\section*{The delay and the claim}

I model a clock trunk as a straight metal line from a driver at $x=0$ to a load at $x=L$, and I look for the width $w(x)$ that makes its Elmore delay least. The line has sheet resistance $r_0$ and capacitance to ground $c_0$ per unit area, so its resistance and capacitance per unit length are $r_0/w$ and $c_0w$. The model is one-dimensional and has no fringe capacitance, coupling to neighbours, inductance or leakage. The driver is an ideal voltage source behind a resistance $R_d$, and the load is a capacitance $C_L$. All of $r_0$, $c_0$, $R_d$, $C_L$ and $L$ are positive constants.

I call a width admissible if it is piecewise continuous and lies between two positive bounds, which may depend on the profile. Profiles that differ at finitely many points count as the same. The resistance upstream of $x$ and the capacitance downstream of $x$ are
\begin{equation}\label{eq:RC}
R(x)=R_d+\int_0^x\frac{r_0}{w(y)}\,dy,\qquad
C(x)=C_L+\int_x^L c_0\,w(y)\,dy .
\end{equation}

Let the line be uncharged until the source steps to $V_0$ at $t=0$. I define the Elmore delay, the first moment of the impulse response at the load, by
\begin{equation}
T=\int_0^\infty\left[1-\frac{V(L,t)}{V_0}\right]dt .
\end{equation}
With $I(x,t)$ the current towards the load, Ohm's law gives
\begin{equation}
V_0-V(L,t)=R_d\,I(0,t)+\int_0^L\frac{r_0}{w(x)}\,I(x,t)\,dx .
\end{equation}
Every capacitance ends up charged to $V_0$, so the total charge that passes $x$ is $V_0C(x)$. Integrating over time, I obtain
\begin{equation}\label{eq:T}
T[w]=R_d\,C(0)+\int_0^L\frac{r_0\,C(x)}{w(x)}\,dx ,
\end{equation}
or, with $C$ written out,
\begin{equation}\label{eq:Tfull}
\begin{split}
T[w]={}&R_dC_L+R_dc_0\int_0^L w\,dx+r_0C_L\int_0^L\frac{dx}{w}\\
&+r_0c_0\int_0^L dx\int_x^L dy\,\frac{w(y)}{w(x)} .
\end{split}
\end{equation}

I abbreviate two times and the square root of their ratio as
\begin{equation}
\tau_0=R_dC_L,\qquad \tau_w=r_0c_0L^2,\qquad \lambda=\sqrt{\tau_w/\tau_0}.
\end{equation}
The claim is that $T$ is least for the exponential taper
\begin{equation}\label{eq:wstar}
w_*(x)=\frac{bC_L}{c_0}\,e^{b(L-x)},\qquad
bL=2W\!\left(\frac{L}{2}\sqrt{\frac{r_0c_0}{R_dC_L}}\right)=2W\!\left(\frac{\lambda}{2}\right),
\end{equation}
and that the least delay is
\begin{equation}\label{eq:Tstar}
T_*=\tau_0\,e^{bL}\,(1+bL).
\end{equation}
Here $W$ is the principal branch of the Lambert function: for $z>0$, $W(z)$ is the positive solution of $We^W=z$.

\section*{First route: variation of the continuous profile}

\subsection*{Stationarity}

I replace $w$ by $we^{\epsilon\eta}$, where $\eta(x)$ is bounded and piecewise continuous, so that the varied width stays admissible. Differentiating \eqref{eq:Tfull} at $\epsilon=0$ gives
\begin{equation}\label{eq:dT1}
\begin{split}
\delta T={}&R_dc_0\int_0^L w\eta\,dx-r_0C_L\int_0^L\frac{\eta}{w}\,dx\\
&+r_0c_0\int_0^L dx\int_x^L dy\,\frac{w(y)}{w(x)}\,[\eta(y)-\eta(x)] .
\end{split}
\end{equation}
In the part that contains $\eta(y)$ I exchange the order of integration. The inner integral then runs over the line upstream of $y$ and joins the first term to form $R$. The part that contains $\eta(x)$ joins the second term to form $C$. Hence
\begin{equation}\label{eq:dT2}
\delta T=\int_0^L\eta(x)\left[c_0\,w\,R-\frac{r_0\,C}{w}\right]dx .
\end{equation}
The first term in the bracket is the cost of charging added capacitance through the upstream resistance. The second is the gain from lowering the resistance in front of the downstream capacitance. Since $\eta$ is arbitrary, a stationary profile obeys
\begin{equation}\label{eq:stat}
c_0\,w\,R=\frac{r_0\,C}{w}.
\end{equation}

\subsection*{A first integral}

From \eqref{eq:RC}, $R'=r_0/w$ and $C'=-c_0w$, so
\begin{equation}\label{eq:first}
(RC)'=\frac{r_0\,C}{w}-c_0\,w\,R .
\end{equation}
This vanishes by \eqref{eq:stat}. The product $RC$ is continuous, so it has one value $K$ along the whole line. Putting $R=K/C$ into \eqref{eq:stat} and taking the positive root, I find
\begin{equation}\label{eq:wC}
w=\frac{b}{c_0}\,C,\qquad b=\sqrt{\frac{r_0c_0}{K}} .
\end{equation}
Then $C'=-bC$, and the end condition $C(L)=C_L$ gives $C=C_Le^{b(L-x)}$. With \eqref{eq:wC} this is the profile in \eqref{eq:wstar}.

The other end condition, $R(0)=R_d$, fixes $K=R_dC(0)=\tau_0e^{bL}$. The definition of $b$ becomes
\begin{equation}\label{eq:bcond}
b^2\,\tau_0\,e^{bL}=r_0c_0,\qquad\text{that is,}\qquad
\frac{bL}{2}\,e^{bL/2}=\frac{\lambda}{2}.
\end{equation}
The function $ze^z$ rises from zero to infinity for $z>0$, so there is one positive root, $bL=2W(\lambda/2)$.

For the converse I insert $w_*$ into \eqref{eq:RC} and use \eqref{eq:bcond}:
\begin{equation}
R(x)=R_d+\frac{r_0c_0\,e^{-bL}}{b^2C_L}\left(e^{bx}-1\right)=R_d\,e^{bx}.
\end{equation}
Thus $RC$ is constant for $w_*$, and by \eqref{eq:first} this profile is stationary. The integrand of \eqref{eq:T} is $R'C=bK$ at every point, so $T[w_*]=K+bLK$, which is \eqref{eq:Tstar}.

\subsection*{The stationary profile is the minimum}

Any admissible width can be written as $w=w_*e^{\eta}$ with $\eta=\ln(w/w_*)$ bounded. In each integral of \eqref{eq:Tfull} I split the exponential as $e^z=1+z+\varphi(z)$, where $\varphi(z)=e^z-1-z$. The terms of order zero give $T_*$. The linear terms give \eqref{eq:dT1} evaluated at $w_*$, which is zero. What remains is
\begin{equation}\label{eq:rem}
\begin{split}
T[w]-T_*={}&R_dc_0\int_0^L w_*\,\varphi(\eta)\,dx+r_0C_L\int_0^L\frac{\varphi(-\eta)}{w_*}\,dx\\
&+r_0c_0\int_0^L dx\int_x^L dy\,\frac{w_*(y)}{w_*(x)}\,\varphi\bigl(\eta(y)-\eta(x)\bigr).
\end{split}
\end{equation}
Since $\varphi(0)=0$ and $\varphi(z)>0$ for $z\ne0$, no term is negative, and the first is positive unless $\eta$ vanishes. So $w_*$ is the unique global minimiser among admissible widths.

If the whole profile is scaled by a factor $m>0$, then $\eta=\ln m$ and the double integral drops out. The coefficients of $\varphi(\eta)$ and $\varphi(-\eta)$ both integrate to $\tau_0(e^{bL}-1)$, which leaves
\begin{equation}\label{eq:scale}
T[mw_*]-T_*=\tau_0\left(e^{bL}-1\right)\frac{(m-1)^2}{m}.
\end{equation}

\section*{Second route: a finite staircase and Jensen's inequality}

\subsection*{The delay in terms of capacitance ratios}

I start again from \eqref{eq:T} and use nothing from the first route. I cut the line into $N$ segments of length $h=L/N$ and give segment $k$, counted from the driver, a constant width $w_k$. Write $C_k=C(kh)$, so that $C_N=C_L$ and
\begin{equation}\label{eq:step}
c_0\,h\,w_k=C_{k-1}-C_k .
\end{equation}
Within a segment $C(x)$ is linear, and its mean is $(C_{k-1}+C_k)/2$. The segment therefore adds to the integral in \eqref{eq:T} the amount
\begin{equation}
\frac{r_0h}{w_k}\,\frac{C_{k-1}+C_k}{2}
=\frac{r_0c_0h^2}{2}\,\frac{C_{k-1}+C_k}{C_{k-1}-C_k}
=\frac{\tau_w}{2N^2}\coth\frac{s_k}{2},
\end{equation}
where $s_k=\ln(C_{k-1}/C_k)$. Positive widths give positive $s_k$. Conversely, any positive $s_k$ determine the $C_k$ from the load backwards, and \eqref{eq:step} then gives positive widths. I may thus take the $s_k$ as the free variables. With $s=\sum_k s_k$ I have $C_0=C_Le^s$, and the delay is
\begin{equation}\label{eq:ladder}
T=\tau_0\,e^{s}+\frac{\tau_w}{2N^2}\sum_{k=1}^N\coth\frac{s_k}{2}.
\end{equation}

\subsection*{The best staircase}

First I hold $s$ fixed, which fixes the driver term. The summand is strictly convex, because for $z>0$
\begin{equation}
\frac{d^2}{dz^2}\coth\frac z2=\frac{\cosh(z/2)}{2\sinh^3(z/2)}>0 .
\end{equation}
By Jensen's inequality the sum is least when every $s_k$ equals $s/N$, and it is larger for any other choice. Hence
\begin{equation}\label{eq:FN}
T\ge F_N(s)=\tau_0\,e^s+\frac{\tau_w}{2N}\coth\frac{s}{2N}.
\end{equation}

Next I vary $s$. The function $F_N$ is strictly convex and diverges as $s\to0$ and as $s\to\infty$, so it has one minimum, at a point I call $\sigma_N$. Setting
\begin{equation}
F_N'(s)=\tau_0\,e^s-\frac{\tau_w}{4N^2\sinh^2(s/2N)}
\end{equation}
to zero gives
\begin{equation}\label{eq:sigmaN}
2N\sinh\!\left(\frac{\sigma_N}{2N}\right)e^{\sigma_N/2}=\lambda .
\end{equation}
The least delay with $N$ equal segments is $T_N=F_N(\sigma_N)$. The capacitances are $C_k=C_Le^{\sigma_N(1-k/N)}$, and by \eqref{eq:step} the widths form a geometric sequence,
\begin{equation}\label{eq:wk}
w_k=\frac{C_L}{c_0L}\,N\left(e^{\sigma_N/N}-1\right)e^{\sigma_N(1-k/N)} .
\end{equation}

\subsection*{The limit of many segments}

Let $\sigma$ be the positive root of $\sigma e^{\sigma/2}=\lambda$, that is, $\sigma=2W(\lambda/2)$. The function $2N\sinh(s/2N)\,e^{s/2}$ increases with $s$ and exceeds $se^{s/2}$, so $\sigma_N<\sigma$. At any fixed $s<\sigma$ it tends to $se^{s/2}<\lambda$ as $N$ grows, so $\sigma_N>s$ for all sufficiently large $N$. Therefore $\sigma_N\to\sigma$.

At a fixed position $x$ the index of the segment containing $x$ obeys $k/N\to x/L$, while $N(e^{\sigma_N/N}-1)\to\sigma$. So \eqref{eq:wk} tends to
\begin{equation}\label{eq:wlim}
w(x)=\frac{\sigma C_L}{c_0L}\,e^{\sigma(1-x/L)},
\end{equation}
which is \eqref{eq:wstar} with $b=\sigma/L$.

For the delay I use the partial-fraction expansion
\begin{equation}
\coth z=\frac1z+\sum_{j=1}^\infty\frac{2z}{z^2+\pi^2j^2}.
\end{equation}
For $z>0$ each term of the sum lies between zero and $2z/(\pi^2j^2)$. With $\sum_j j^{-2}=\pi^2/6$ this gives $1/z<\coth z<1/z+z/3$, and so
\begin{equation}
F(s)<F_N(s)<F(s)+\frac{\tau_w\,s}{12N^2},\qquad F(s)=\tau_0\,e^s+\frac{\tau_w}{s}.
\end{equation}
The convex function $F$ is least where $s^2e^s=\lambda^2$, which is at $s=\sigma$. There $\tau_w/\sigma=\tau_0\sigma e^\sigma$, so $F(\sigma)=\tau_0e^\sigma(1+\sigma)$, the value $T_*$ of \eqref{eq:Tstar}. Now $T_N>F(\sigma_N)\ge F(\sigma)$ and $T_N\le F_N(\sigma)$, whence
\begin{equation}\label{eq:bound}
T_*<T_N<T_*+\frac{\tau_w\,\sigma}{12N^2}.
\end{equation}
In particular $T_N\to T_*$.

It remains to compare with an arbitrary admissible $w$. I sample it at the midpoints of the $N$ segments. The resulting staircases keep the bounds of $w$ and converge to it at each point of continuity. By dominated convergence in \eqref{eq:Tfull}, their delays tend to $T[w]$. Each of these delays is at least $T_N$, so $T[w]\ge T_*$. The best staircases \eqref{eq:wk} also lie between positive bounds independent of $N$, so the same theorem shows that their limit \eqref{eq:wlim} has delay $T_*$. The exponential taper attains the lower bound and is a global minimiser.

\section*{What each route assumes}

Both routes rest on \eqref{eq:T}. They therefore assume a linear resistive and capacitive line, a constant driver resistance, a single lumped load at the far end, and the first moment $T$ as the quantity to be minimised. Both take the capacitance per unit length to be proportional to the width, and neither puts a price on metal area or switching energy. Neither imposes prescribed limits on the width. If such limits are added and the interval from $w_*(L)$ to $w_*(0)$ lies within them, $w_*$ remains the minimiser, since it belongs to the smaller set of competitors.

The first route assumes that the width can be varied in both directions, independently at each position; this turns \eqref{eq:dT2} into the pointwise condition \eqref{eq:stat}. The absence of fringe capacitance enters through $C'=-c_0w$, which makes the bracket in \eqref{eq:dT2} equal to $-(RC)'$. The constancy of $r_0$ and $c_0$ makes $b$ a constant and carries the exponential from $C$ over to $w$. I need not assume that a minimiser exists, because \eqref{eq:rem} proves it from the positivity of the coefficients in \eqref{eq:Tfull}. That identity also gives uniqueness.

The second route needs no functional derivative and no differential equation. It uses the fact that the product of a segment's resistance and capacitance, $r_0c_0h^2$, is independent of its width; here the absence of fringe capacitance enters. Equal segment lengths and constant $r_0c_0$ give the terms of \eqref{eq:ladder} equal weights, so that Jensen's inequality selects equal ratios $C_{k-1}/C_k$. Piecewise continuity and the positive bounds on $w$ are needed for the passage to the limit. This route gives the unique best staircase for each $N$, the bound \eqref{eq:bound} and the global minimality of $w_*$. For the uniqueness of the continuous minimiser I rely on the first route.

\section*{A model clock trunk with a large load}

I take a model metal line of length $L=15$~mm with assumed parameters $r_0=0.05~\Omega$ per square, $c_0=0.04$~fF/$\mu$m$^2$, $R_d=10~\Omega$ and $C_L=5$~pF. The numbers that follow belong to this model.

The two times are $\tau_0=50$~ps and $\tau_w=450$~ps, so $\lambda=3$ and $bL=1.452$. The optimal width falls from 51.7~$\mu$m at the driver to 12.1~$\mu$m at the load, and the least delay is $T_*=523.5$~ps. By \eqref{eq:scale}, halving the width everywhere adds 81.8~ps.

The best uniform line is the case $N=1$. There \eqref{eq:sigmaN} reads $e^{\sigma_1}-1=\lambda$, and \eqref{eq:wk} and \eqref{eq:FN} give its width and delay as
\begin{equation}
w_u=\frac{\lambda C_L}{c_0L}=\sqrt{\frac{r_0C_L}{c_0R_d}},\qquad
T_1=\tau_0\left(1+2\lambda+\frac{\lambda^2}{2}\right).
\end{equation}
Since $bL\,e^{bL/2}=\lambda$, the taper has this same width at its midpoint: $w_*(L/2)=w_u=25~\mu$m. It is wider than the best uniform line over the driver half and narrower over the load half, and its delay is lower by 9.0\,\%.

Solving \eqref{eq:sigmaN} for several $N$, I get the following staircases. The last column is the upper bound on $T_N-T_*$ from \eqref{eq:bound}.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$N$ & $\sigma_N$ & $w_1$ ($\mu$m) & $w_N$ ($\mu$m) & $T_N$ (ps) & $T_N-T_*$ (ps) & bound (ps)\\
\hline
1 & 1.386 & 25.0 & 25.0 & 575.0 & 51.50 & 54.44\\
2 & 1.434 & 35.8 & 17.5 & 536.9 & 13.41 & 13.61\\
4 & 1.447 & 43.0 & 14.5 & 526.9 & 3.390 & 3.402\\
8 & 1.451 & 47.2 & 13.3 & 524.3 & 0.8498 & 0.8506\\
\hline
\end{tabular}
\end{center}

For this trunk, four segments of equal length recover 93\,\% of the delay that the exponential taper saves over the best uniform line.

The passage from the best staircases \eqref{eq:wk} to the taper \eqref{eq:wstar} shows already at small $N$ when I plot the widths along this trunk, with $L=15$~mm and $\lambda=3$, for $N=1$, 2 and 4. The uniform line of width 25~$\mu$m crosses $w_*$ exactly at $x=L/2$. Each step of the finer staircases crosses it close to the middle of its segment, so the steps follow the fall from 51.7~$\mu$m to 12.1~$\mu$m more closely as $N$ grows.

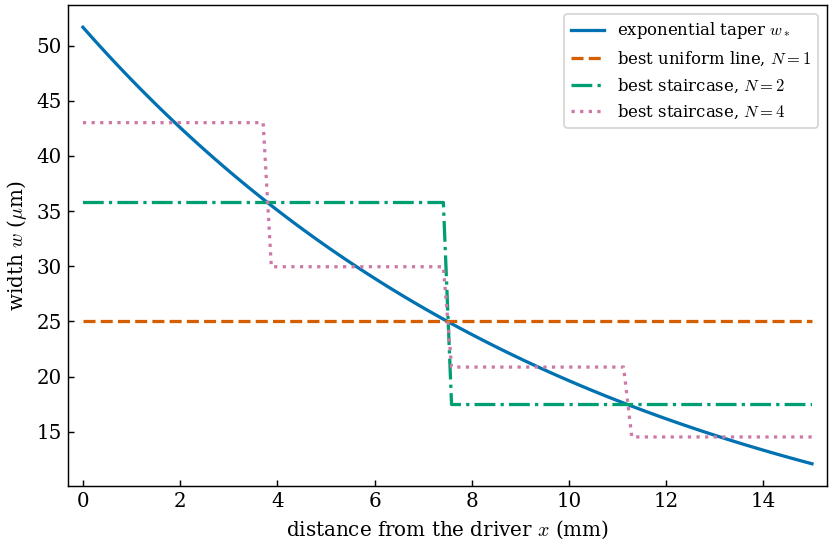

